\section*{Static response of an electron gas from the Bethe--Salpeter equation}

\textbf{Problem.} I take an unpolarized homogeneous electron gas with $r_s=4$, at zero temperature on a rigid neutralizing background. I model its self-energy as exchange through a fixed contact interaction of assumed strength $w=0.100$~eV\,nm$^3$. A static, spin-independent potential energy $\phi=\phi_0\cos qz$ acts on the electrons, with $\phi_0=10$~meV and $q=k_F$. I want the induced density $\delta n\cos qz$ to first order in $\phi_0$, with and without exchange.

\textbf{Conventions.} I write $1=(\mathbf r_1,\sigma_1,t_1)$, include spin sums in integrals, and set $\hbar=1$ until the Lindhard function. With $G(1,2)=-i\langle T\psi(1)\psi^\dagger(2)\rangle$, the density per spin is $-iG(1,1^+)$, where $1^+$ is infinitesimally later than $1$. The Hartree potential is $v_H(3)=-i\int d5\,v(3,5)G(5,5^+)$, with $v$ the instantaneous Coulomb interaction; $G_0$ contains the background potential.

\textbf{Equation for $L$.} I add a non-local source $U$ and define
\begin{equation}
\begin{aligned}
G^{-1}(3,4)&=G_0^{-1}(3,4)-U(3,4)-v_H(3)\delta(3,4)-\Sigma(3,4),\\
L(1,2;1',2')&=\frac{\delta G(1,1')}{\delta U(2',2)}.
\end{aligned}
\end{equation}
Varying $GG^{-1}=1$ gives $\delta G=-G\,\delta G^{-1}G$. Taking $\Sigma$ to depend on $U$ through $G$ alone, I apply the chain rule and obtain the Bethe--Salpeter equation
\begin{equation}\label{eq:bse}
\begin{aligned}
L(1,2;1',2')={}&L_0(1,2;1',2')\\
&+\int d3\,d4\,d5\,d6\;L_0(1,4;1',3)\,\Xi(3,4;5,6)\,L(5,2;6,2'),
\end{aligned}
\end{equation}
where
\begin{equation}
\begin{aligned}
L_0(1,2;1',2')&=G(1,2')G(2,1'),\\
\Xi(3,4;5,6)&=\frac{\delta[v_H(3)\delta(3,4)+\Sigma(3,4)]}{\delta G(5,6)}.
\end{aligned}
\end{equation}
For a local source, the density response is therefore $\chi(1,2)=-iL(1,2;1^+,2^+)$.

\textbf{Kernel.} My model is $\Sigma(3,4)=iW(3,4)G(3,4^+)$ with $W(3,4)=w\,\delta(\mathbf r_3-\mathbf r_4)\delta(t_3-t_4)$, so
\begin{equation}
\Xi(3,4;5,6)=-i\,\delta(3,4)\,v(3,5)\,\delta(6,5^+)+i\,W(3,4)\,\delta(5,3)\,\delta(6,4^+).
\end{equation}
Both terms join $3$ to $4$ and $5$ to $6$ in space and time, and $\phi$ keeps $G$ spin-diagonal. Hence Eq.~\eqref{eq:bse} closes on the responses $\chi_\sigma=\delta n_\sigma/\phi_0$. In Fourier space, with $\chi=\chi_\uparrow+\chi_\downarrow$ and $\chi_0$ the spin sum of $-iL_0$,
\begin{equation}
\chi_\sigma=\frac{\chi_0}{2}\left(1+v_q\chi-w\chi_\sigma\right),\qquad v_q=\frac{e^2}{\varepsilon_0q^2}.
\end{equation}
Summing over spin, I find
\begin{equation}\label{eq:chi}
\chi=\frac{\chi_0}{1-(v_q-w/2)\chi_0}.
\end{equation}

\textbf{Lindhard function.} In the uniform state of density $n$, the background cancels $v_H$, and $\Sigma=-wn/2$ is a constant that I absorb into the chemical potential. Thus $G$ is the free propagator, with $\epsilon_k=\hbar^2k^2/2m$ and occupations $f_k$. The frequency integral of $-iGG$, followed by the angular and radial integrals (principal values), gives
\begin{equation}
\begin{aligned}
\chi_0&=2\int\frac{d^3k}{(2\pi)^3}\,\frac{f_k-f_{|\mathbf k+\mathbf q|}}{\epsilon_k-\epsilon_{|\mathbf k+\mathbf q|}}\\
&=-\frac{m}{\pi^2\hbar^2q}\int_0^{k_F}dk\,k\ln\left|\frac{q+2k}{q-2k}\right|=-N_0F\!\left(\frac{q}{2k_F}\right),
\end{aligned}
\end{equation}
where
\begin{equation}
N_0=\frac{mk_F}{\pi^2\hbar^2},\qquad F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|.
\end{equation}

\textbf{Numbers.} With the Bohr radius $a_0$ and $F(1/2)=0.912$,
\begin{equation}
\begin{aligned}
n&=3/[4\pi(r_sa_0)^3]=25.2\ \mathrm{nm^{-3}},\\
k_F&=(3\pi^2n)^{1/3}=9.07\ \mathrm{nm^{-1}},\\
N_0&=12.1\ \mathrm{eV^{-1}\,nm^{-3}},\\
\chi_0&=-11.0\ \mathrm{eV^{-1}\,nm^{-3}},\\
v_q&=0.220\ \mathrm{eV\,nm^3}.
\end{aligned}
\end{equation}
Without exchange ($w=0$, the random-phase approximation), the dimensionless denominator of Eq.~\eqref{eq:chi} is 3.42, so
\begin{equation}
\chi=-3.21\ \mathrm{eV^{-1}\,nm^{-3}},\qquad \delta n=\chi\phi_0=-0.0321\ \mathrm{nm^{-3}}.
\end{equation}
With exchange the denominator falls to 2.87, and
\begin{equation}
\chi=-3.83\ \mathrm{eV^{-1}\,nm^{-3}},\qquad \delta n=-0.0383\ \mathrm{nm^{-3}}.
\end{equation}
The negative sign means that electrons leave the maxima of $\phi$; the modulation amplitude is 0.152\,\% of $n$. In this model, exchange offsets part of the Hartree repulsion and enlarges the response by a factor of 1.19.

I compare the response $-\chi$ with exchange ($w=0.100$~eV\,nm$^3$) and without it to the Lindhard result $-\chi_0$, as functions of $q/k_F$ at fixed $r_s=4$. At small $q$ the Hartree term $v_q$ dominates and drives both interacting responses to zero, while $-\chi_0$ tends to $N_0$. The curve with exchange lies above the one without it at every $q$, and it rises above the Lindhard curve just beyond $q=2k_F$, where $v_q$ drops below $w/2$.

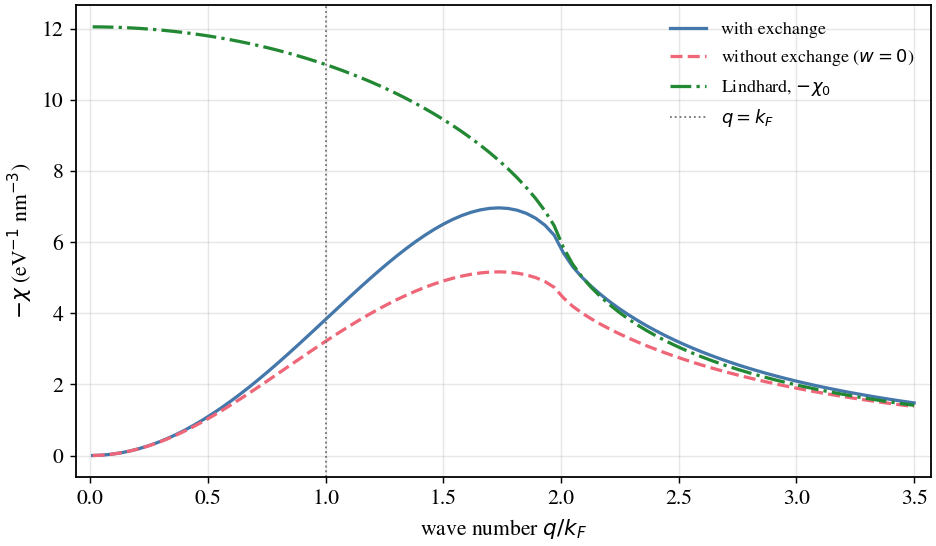

